## Birge–Sponer extrapolation and its leading error

Consider a diatomic molecule of reduced mass $\mu$ in one electronic state and without rotation ($J=0$). Its potential $V(r)$ has a single well, approaches the dissociation limit from below as $r\to\infty$, and holds a finite number of bound levels $v=0,1,\dots,v_m$. Energies are measured from the bottom of the well and divided by $hc$, so that they are wavenumbers. Level $v$ lies at $G(v)$ and the dissociation limit at $D_e$. The dissociation energy from the lowest level and the vibrational intervals are

$$D_0=D_e-G(0),\qquad \Delta G(v+\tfrac12)=G(v+1)-G(v).$$

### Problem 1. The sum of the intervals

Express $D_0$ through the intervals and the binding energy $E_b=D_e-G(v_m)$ of the last level. What follows if the first $n$ intervals are known and the rest are not?

**Solution.** In a sum of consecutive intervals each intermediate level cancels, so the sum from $v=0$ to $v_m-1$ is $G(v_m)-G(0)$. Adding $E_b$ gives

$$D_0=\sum_{v=0}^{v_m-1}\Delta G(v+\tfrac12)+E_b. \tag{1}$$

Every term is positive. The sum of the first $n$ intervals, $G(n)-G(0)$, is therefore a lower bound on $D_0$. To go beyond this bound one needs a rule that continues the intervals and a criterion for where they end.

### Problem 2. Locating the limit

Take the levels to obey the Bohr–Sommerfeld condition

$$\oint p\,dr=hu,\qquad p=\sqrt{2\mu\,[E-V(r)]},\qquad u=v+\tfrac12 .$$

For continuous $u$ this defines a smooth function $g(u)=E/hc$, with $g(0)=0$ and $G(v)=g(v+\tfrac12)$. Show that its slope vanishes at the dissociation limit.

**Solution.** Differentiate the action with respect to $E$. The motion of the turning points contributes nothing, because $p=0$ there. Since $\partial p/\partial E=\mu/p$ is the inverse speed, the derivative of the action is the classical period $\tau$. Thus $\tau\,dE=h\,du$, or

$$g'(u)=\frac{1}{c\tau}.$$

As $E$ approaches the limit, the outer turning point recedes to infinity, while the speed cannot exceed $\sqrt{2hcD_e/\mu}$. The period therefore diverges. The slope is positive below the limit and tends to zero at it, so the limit lies at the first positive zero $u_D$ of $g'$:

$$g'(u_D)=0,\qquad D_e=g(u_D),\qquad D_0=\int_{1/2}^{u_D}g'(u)\,du. \tag{2}$$

The last bound level is the largest integer $v_m$ with $v_m+\tfrac12<u_D$. Its distance from the limit in quantum number, $\delta=u_D-v_m-\tfrac12$, satisfies $0<\delta\le1$.

### Problem 3. The linear plot

Write $a=\omega_e$ and $b=\omega_ex_e$, with $a>b>0$, and assume that $g(u)=au-bu^2$ holds up to the limit. Find $D_e$ and $D_0$, and verify Eq. (1).

**Solution.** The interval between $v$ and $v+1$ runs from $u=w-\tfrac12$ to $u=w+\tfrac12$, where $w=v+1$ is its midpoint. We use $w$ as the abscissa of the Birge–Sponer plot of $\Delta G$. Subtraction gives

$$\Delta G(v+\tfrac12)=a-2bw=g'(w).$$

The points lie on a straight line, which coincides with $g'$. Its zero $u_0$ and the triangular area beneath it from $0$ to $u_0$ are

$$u_0=\frac{\omega_e}{2\omega_ex_e},\qquad D_{\rm lin}=\tfrac12au_0=\frac{\omega_e^2}{4\omega_ex_e}. \tag{3}$$

By Eq. (2), $D_e=D_{\rm lin}$ in this case. Subtracting $G(0)=a/2-b/4$ leaves $D_0=(a-b)^2/4b$.

Completing the square gives $g(u)=D_{\rm lin}-b(u_0-u)^2$, so $E_b=b\delta^2\le b$. The intervals sum to $av_m-bv_m(v_m+1)$, and

$$av_m-bv_m(v_m+1)+b\left(u_0-v_m-\tfrac12\right)^2=\frac{a^2}{4b}-\frac a2+\frac b4=D_0,$$

which is Eq. (1). The area under the line from $\tfrac12$ to $u_0$ thus already contains the binding of the last level.

### Problem 4. A cubic term

Now write $\kappa=\omega_ey_e$ and assume that

$$g(u)=au-bu^2+\kappa u^3 \tag{4}$$

holds up to the limit. Find the intervals, $u_D$, $D_e$ and $E_b$ in terms of

$$\eta=\frac{3a\kappa}{b^2},\qquad s=\sqrt{1-\eta},$$

for $\eta<1$.

**Solution.** Since $(w+\tfrac12)^3-(w-\tfrac12)^3=3w^2+\tfrac14$,

$$\Delta G(v+\tfrac12)=a-2bw+\kappa\left(3w^2+\tfrac14\right). \tag{5}$$

The plot bends downward for $\kappa<0$ and upward for $\kappa>0$. The first positive zero of $g'=a-2bu+3\kappa u^2$ is

$$u_D=\frac{a}{b(1+s)}=\frac{2u_0}{1+s}. \tag{6}$$

At this point $\kappa u_D^2=(2bu_D-a)/3$. Eliminating the cubic term from Eq. (4) gives $g(u_D)=u_D(2a-bu_D)/3$, and hence

$$D_e=D_{\rm lin}\,f(\eta),\qquad f(\eta)=\frac{4(1+2s)}{3(1+s)^2}. \tag{7}$$

For $\kappa=0$ we have $s=1$ and $f=1$, which recovers Eq. (3).

To find $E_b$, expand the cubic about $u_D$. Equation (6) gives $3\kappa u_D=b(1-s)$, so $g''(u_D)=-2bs$, while $g'''=6\kappa$. Therefore

$$E_b=g(u_D)-g(u_D-\delta)=bs\,\delta^2+\kappa\,\delta^3. \tag{8}$$

### Problem 5. The leading error

Find the change in $D_e$ to first order in $\kappa$ at fixed $a$ and $b$. Determine the sign of the remainder, and bound it for $\kappa<0$.

**Solution.** The limit $D_e=g(u_D)$ depends on $\kappa$ both directly and through $u_D$. The second dependence drops out because $g'(u_D)=0$:

$$\frac{dD_e}{d\kappa}=u_D^3+g'(u_D)\frac{du_D}{d\kappa}=u_D^3 .$$

At $\kappa=0$ the zero lies at $u_0$. With $\mathcal R$ denoting the remainder,

$$\boxed{D_e=\frac{\omega_e^2}{4\omega_ex_e}+\omega_ey_e\left(\frac{\omega_e}{2\omega_ex_e}\right)^3+\mathcal R} \tag{9}$$

The first-order shift, divided by $D_{\rm lin}$, is $\eta/6$. The expansion parameter is thus $\eta=6u_0\kappa/b$, in which the ratio $\kappa/b$ is multiplied by six times the extrapolation length $u_0$.

For the remainder, differentiate Eq. (7) using $ds/d\eta=-1/2s$:

$$f'(\eta)=\frac{4}{3(1+s)^3},\qquad f''(\eta)=\frac{2}{s(1+s)^4}.$$

It follows that $f=1+\eta/6+\eta^2/16+O(\eta^3)$. By Taylor's theorem, $\mathcal R=\tfrac12D_{\rm lin}f''(\xi)\,\eta^2$ for some $\xi$ between $0$ and $\eta$. Because $f''>0$, the remainder is positive for either sign of $\kappa$. For $\kappa<0$ we have $s>1$ throughout this range, so $f''(\xi)<\tfrac18$ and

$$0<\mathcal R<\frac{\eta^2}{16}D_{\rm lin}=\frac{9\kappa^2u_0^4}{4b}. \tag{10}$$

Since $f'>0$ as well, a negative cubic term places the limit between the first-order and the linear values:

$$D_{\rm lin}+\kappa u_0^3<D_e<D_{\rm lin}.$$

### Problem 6. A line fitted to a finite range

Equation (9) refers to the constants $a$ and $b$ of Eq. (4). Suppose instead that a line $a_n-2b_nw$ is fitted by unweighted least squares to the first $n\ge5$ intervals of Eq. (5), with $b_n>0$. Find the largest residual and the first-order error of $D_{\rm fit}=a_n^2/4b_n$.

**Solution.** The fit is linear in the data, so it suffices to find the best line for $w^2$ on $w=1,\dots,n$. With the mean $\bar w=(n+1)/2$,

$$w^2=2\bar ww-\bar w^2+(w-\bar w)^2 .$$

The last term is symmetric about $\bar w$, so its best line is its mean value $(n^2-1)/12$. The best line for $w^2$ is then $(n+1)w-(n+1)(n+2)/6$, and Eq. (5) gives

$$a_n=a+\kappa\left[\tfrac14-\tfrac12(n+1)(n+2)\right],\qquad b_n=b-\tfrac32\kappa(n+1). \tag{11}$$

The residuals are $3\kappa[(w-\bar w)^2-(n^2-1)/12]$. For $n\ge5$ their magnitude is greatest at the two ends, where it equals

$$\rho=\tfrac12|\kappa|(n-1)(n-2). \tag{12}$$

The derivatives of $a^2/4b$ with respect to $a$ and $b$ are $u_0$ and $-u_0^2$. To first order, therefore,

$$D_{\rm fit}=D_{\rm lin}+u_0(a_n-a)-u_0^2(b_n-b).$$

Subtracting Eq. (9) and collecting terms gives

$$D_{\rm fit}-D_e=-\kappa u_0\left[(u_0-n-1)\left(u_0-\frac{n+1}{2}\right)+\frac{2n+1}{4}\right]+O(\kappa^2). \tag{13}$$

For $n+1\le u_0$ the bracket lies between $0$ and $u_0^2$. The fitted constants then absorb part of the first-order error without changing its sign. As $n/u_0\to0$, the ratio of the first-order error to $-\kappa u_0^3$ tends to one.

### Problem 7. Laser-induced fluorescence in a model of the Na₂ X state

Model the X state of Na₂ as a $^1\Sigma$ state that obeys Eq. (4) up to its limit, with the assumed round constants $\omega_e$ = 160 cm⁻¹, $\omega_ex_e$ = 0.8 cm⁻¹ and $\omega_ey_e$ = −0.0005 cm⁻¹. All numbers below are results of this model, not measured properties of Na₂.

A laser populates one level with $J'=1$ of an excited $^1\Sigma$ state. The $R(0)$ lines of its fluorescence, which end on $J''=0$, are recorded for $v=0,\dots,n$ with $n$ = 20.

(a) What do the recorded lines give for the lower bound on $D_0$ and for $D_{\rm fit}$?

(b) Find the model's $D_e$ and $D_0$, and check Eq. (1).

(c) Compare the estimates of $D_e$.

**Solution.** (a) If the upper level lies at the wavenumber $T'$, the lines lie at $\tilde\nu_v=T'-G(v)$. The upper level cancels from the separation of neighbouring lines:

$$\tilde\nu_v-\tilde\nu_{v+1}=\Delta G(v+\tfrac12).$$

By Eq. (5) the separations fall from 158.40 cm⁻¹ to 127.40 cm⁻¹ across the record. Their sum, 2859.7 cm⁻¹, is the lower bound on $D_0$. Equation (11) gives $a_n$ = 160.115 cm⁻¹ and $b_n$ = 0.81575 cm⁻¹, so that $D_{\rm fit}$ = 7856.9 cm⁻¹.

(b) The constants give $u_0$ = 100.0, $\eta$ = −0.375 and $s$ = 1.1726. Equation (6) puts the limit at $u_D$ = 92.055, so the last level is $v_m$ = 91, with $\delta$ = 0.555. From Eq. (7), $D_e$ = 7559.46 cm⁻¹. Subtracting $G(0)$ = 79.80 cm⁻¹ leaves $D_0$ = 7479.66 cm⁻¹.

All the bound intervals together sum to 7479.37 cm⁻¹, and Eq. (8) gives $E_b$ = 0.29 cm⁻¹. These two add up to $D_0$, as Eq. (1) requires. The recorded intervals cover 38 % of $D_0$.

(c) The first-order shift in Eq. (9) is $\kappa u_0^3$ = -500.0 cm⁻¹. The estimates compare as follows.

| Estimate of $D_e$ | Value (cm⁻¹) | Value minus $D_e$ (cm⁻¹) |
|---|---|---|
| Linear formula, Eq. (3) | 8000.0 | 440.5 |
| Line fitted to the recorded intervals | 7856.9 | 297.4 |
| Linear formula with first-order shift, Eq. (9) | 7500.0 | -59.5 |
| Full cubic, Eq. (7) | 7559.5 | 0 |

The linear formula overestimates the model's well depth by 5.8 %. The first-order shift overcorrects it and leaves $\mathcal R$ = 59.5 cm⁻¹, within the bound of 70.3 cm⁻¹ set by Eq. (10).

The fitted line overestimates $D_e$ by 297.4 cm⁻¹, against 354.0 cm⁻¹ from the first-order term of Eq. (13). Yet by Eq. (12) no recorded interval departs from that line by more than 0.086 cm⁻¹. The error of the extrapolated limit is more than a thousand times the largest residual of the fit, because the residual scales as $|\kappa|n^2$ and the leading error as $|\kappa|u_0^3$.

Extrapolating the fitted line beyond the record produces this error, as the Birge–Sponer plot shows for the assumed constants. The line is indistinguishable from the model's slope $g'(w)$ over the recorded intervals, up to $w$ = 20, but $g'$ then bends below it and reaches zero at $u_D$ = 92.1, while the line continues to $w$ = 98.1. The areas under the two curves, each taken from $w=0$ to its zero, are $D_e$ and $D_{\rm fit}$, and they differ by 297.4 cm⁻¹.

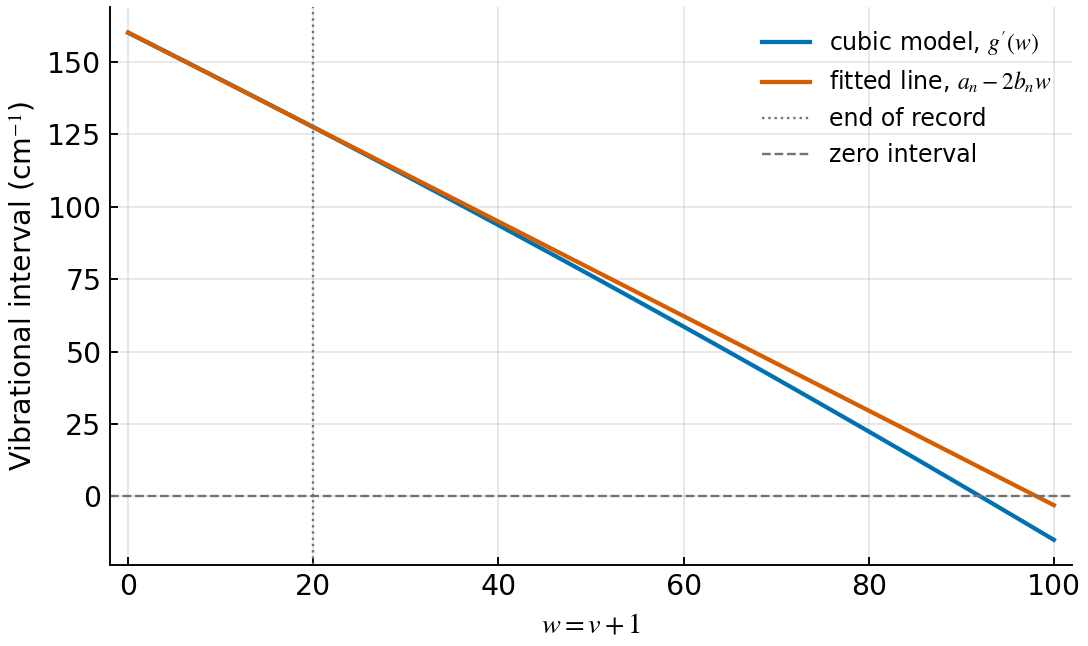

